# Reading a boron delta layer from threshold voltages

## Model

An n-channel MOSFET sits on p-type silicon with uniform acceptor density $N_B$ and a thin boron sheet of areal density $D$ at depth $a$. Four premises hold:

- All acceptors are ionised, and the depletion approximation applies.
- The sheet has zero thickness. Holes may neutralise part of it, leaving an uncovered density $D'$ with $0\le D'\le D$.
- $V_T$ is the gate–source threshold voltage, and $V_{FB}$ is the flat-band voltage.
- At threshold the silicon band bending is $\psi=\phi_0+V_{SB}$, with $\phi_0$ fixed.

With depletion charge $Q$ per area (magnitude), $V_T=V_{FB}+\phi_0+Q/C_{ox}$. Define $\psi_1=qN_Ba^2/(2\varepsilon_s)$.

**Edge pinned at the sheet.** Integrating Poisson's equation gives $\psi=\psi_1+qD'a/\varepsilon_s$, and $Q=qN_Ba+qD'$. Eliminating $D'$,

$$V_T=V_{FB}+\phi_0+\frac{1}{C_{ox}}\left[\frac{\varepsilon_s(\phi_0+V_{SB})}{a}+\frac{qN_Ba}{2}\right].$$

This holds for $\psi_1<\phi_0+V_{SB}<\psi_1+qDa/\varepsilon_s$. The line has slope $s=\varepsilon_s/(aC_{ox})$ and does not contain $D$.

**Edge beyond the sheet, at $W>a$.** Now $\psi=qN_BW^2/(2\varepsilon_s)+qDa/\varepsilon_s$ and $Q=qD+qN_BW$, so

$$V_T=V_{FB}+\phi_0+\frac{qD+\sqrt{2\varepsilon_sqN_B(\phi_0+V_{SB}-qDa/\varepsilon_s)}}{C_{ox}}.$$

## Problem

These readings at 300 K were made for the exercise and rounded to the millivolt:

| $i$ | $U_i=V_{SB}$ (V) | $V_i=V_T$ (V) |
|---|---|---|
| 1 | 0 | 0.369 |
| 2 | 0.3 | 0.504 |
| 3 | 0.6 | 0.639 |
| 4 | 2.0 | 0.830 |
| 5 | 3.0 | 0.889 |
| 6 | 5.0 | 0.976 |

The SiO₂ thickness reads $t_{ox}$ = 3.0 nm. Silicon has relative permittivity 11.7 (compiled value, Ioffe Institute). The oxide permittivity 3.9 and $\phi_0$ = 0.90 V are assumed.

Standard errors are 1 mV for each $V_i$, 0.05 nm for $t_{ox}$ and an assumed 0.05 V for $\phi_0$, all independent. The $U_i$ and permittivities carry no error here.

Find $a$, $N_B$, $D$, $V_{FB}$ and their standard errors.

## Solution

**1. Depth.** Take readings 1 to 3 as pinned, to be checked in step 4. Then $s=(V_3-V_1)/U_3$ = 0.450, and with $C_{ox}=\varepsilon_{ox}/t_{ox}$

$$a=\frac{\varepsilon_s}{\varepsilon_{ox}}\frac{t_{ox}}{s},$$

which gives $a$ = 20.0 nm.

**2. Straighten the upper branch.** Subtracting the upper branch from the extended line leaves $qN_B(W-a)^2/(2aC_{ox})$. Divided by $s$, this is

$$\delta=\psi_1(W/a-1)^2.$$

The edge leaves the sheet at $V_c=\psi_1+qDa/\varepsilon_s-\phi_0$. Beyond it,

$$V_{SB}-V_c=\psi_1\left(W^2/a^2-1\right)=\delta+2\sqrt{\psi_1\delta}.$$

Let $x_i=(V_i-V_1)/s$ and $r_i=\sqrt{U_i-x_i}$. Since $\delta_i=U_i-x_i$,

$$x_i=V_c+m\,r_i,\qquad m=2\sqrt{\psi_1}.$$

**3. Solve.** Readings 4 and 6 give $m=(x_6-x_4)/(r_6-r_4)$ and $V_c=x_4-mr_4$. Hence $\psi_1=m^2/4$ = 30.9 mV and $V_c$ = 0.677 V. The rest follows from

$$N_B=\frac{2\varepsilon_s\psi_1}{qa^2},\quad D=\frac{\varepsilon_sB}{qa},\quad B=V_c+\phi_0-\psi_1,$$

$$V_{FB}=V_1-\phi_0-s(\phi_0+\psi_1).$$

**4. Check.** Both $\psi_1<\phi_0$ and $U_3<V_c<U_4$ hold, so the branches were assigned consistently. The unused readings 2 and 5 are predicted as 0.504 V and 0.889 V, each within 1 mV of the table.

Do the two branches together reproduce all six readings? The plot shows the model's $V_T$ against $V_{SB}$ for $a$ = 20.0 nm, $N_B$ = 9.98 × 10¹⁶ cm⁻³, $D$ = 5.00 × 10¹² cm⁻² and $V_{FB}$ = −0.950 V, with $t_{ox}$ = 3.0 nm and $\phi_0$ = 0.90 V. The curve is straight up to $V_c$ and flattens beyond it, and the two readings not used in the solution lie on it along with the other four.

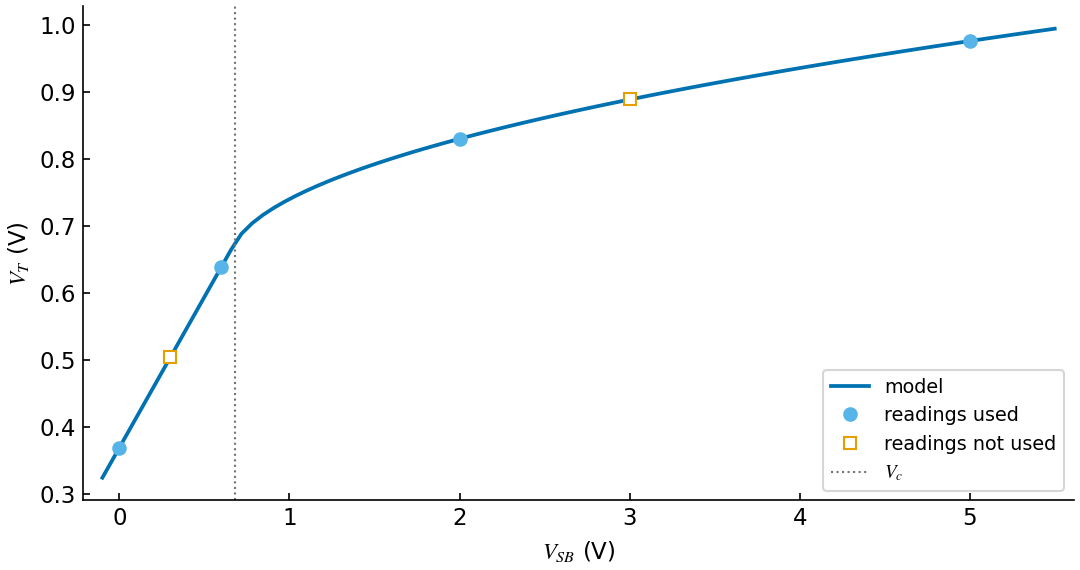

## How the errors carry through

To first order, $ds=(dV_3-dV_1)/U_3$ and

$$dx_i=\frac1s\left[dV_i-\left(1-\frac{x_i}{U_3}\right)dV_1-\frac{x_i}{U_3}dV_3\right].$$

Because $r_i$ depends on $x_i$, differentiating the straight line gives

$$g_i\,dx_i=dV_c+r_i\,dm,\qquad g_i=1+\frac{m}{2r_i}.$$

Solving for $i=4,6$:

$$dm=\frac{g_6dx_6-g_4dx_4}{r_6-r_4},\qquad dV_c=\frac{r_6g_4dx_4-r_4g_6dx_6}{r_6-r_4}.$$

With $d\psi_1=m\,dm/2$, the parameters change by

$$\frac{da}{a}=\frac{dt_{ox}}{t_{ox}}-\frac{ds}{s},\qquad \frac{dN_B}{N_B}=\frac{2\,dm}{m}-\frac{2\,da}{a},$$

$$\frac{dD}{D}=\frac{dV_c+d\phi_0-d\psi_1}{B}-\frac{da}{a},$$

$$dV_{FB}=dV_1-(1+s)d\phi_0-(\phi_0+\psi_1)ds-s\,d\psi_1.$$

Raising one input by its standard error therefore shifts the results by:

| Input | $a$ (%) | $N_B$ (%) | $D$ (%) | $V_{FB}$ (mV) |
|---|---|---|---|---|
| $V_1$ | 0.37 | −0.015 | −0.35 | 2.5 |
| $V_3$ | −0.37 | 0.13 | 0.16 | −1.5 |
| $V_4$ | 0 | −1.6 | 0.38 | 0.22 |
| $V_6$ | 0 | 1.5 | −0.20 | −0.21 |
| $t_{ox}$ | 1.7 | −3.3 | −1.7 | 0 |
| $\phi_0$ | 0 | 0 | 3.2 | −72 |

Adding each column in quadrature gives the standard errors:

| Parameter | Value | Standard error |
|---|---|---|
| $a$ (nm) | 20.0 | 0.35 |
| $N_B$ (cm⁻³) | 9.98 × 10¹⁶ | 4.0 × 10¹⁵ |
| $D$ (cm⁻²) | 5.00 × 10¹² | 1.8 × 10¹¹ |
| $V_{FB}$ (V) | −0.950 | 0.073 |

The oxide thickness contributes most to the errors of $a$ and $N_B$, and $\phi_0$ to those of $D$ and $V_{FB}$. Since the pinned line is independent of $D$, finding $D$ requires readings with $V_{SB}>V_c$.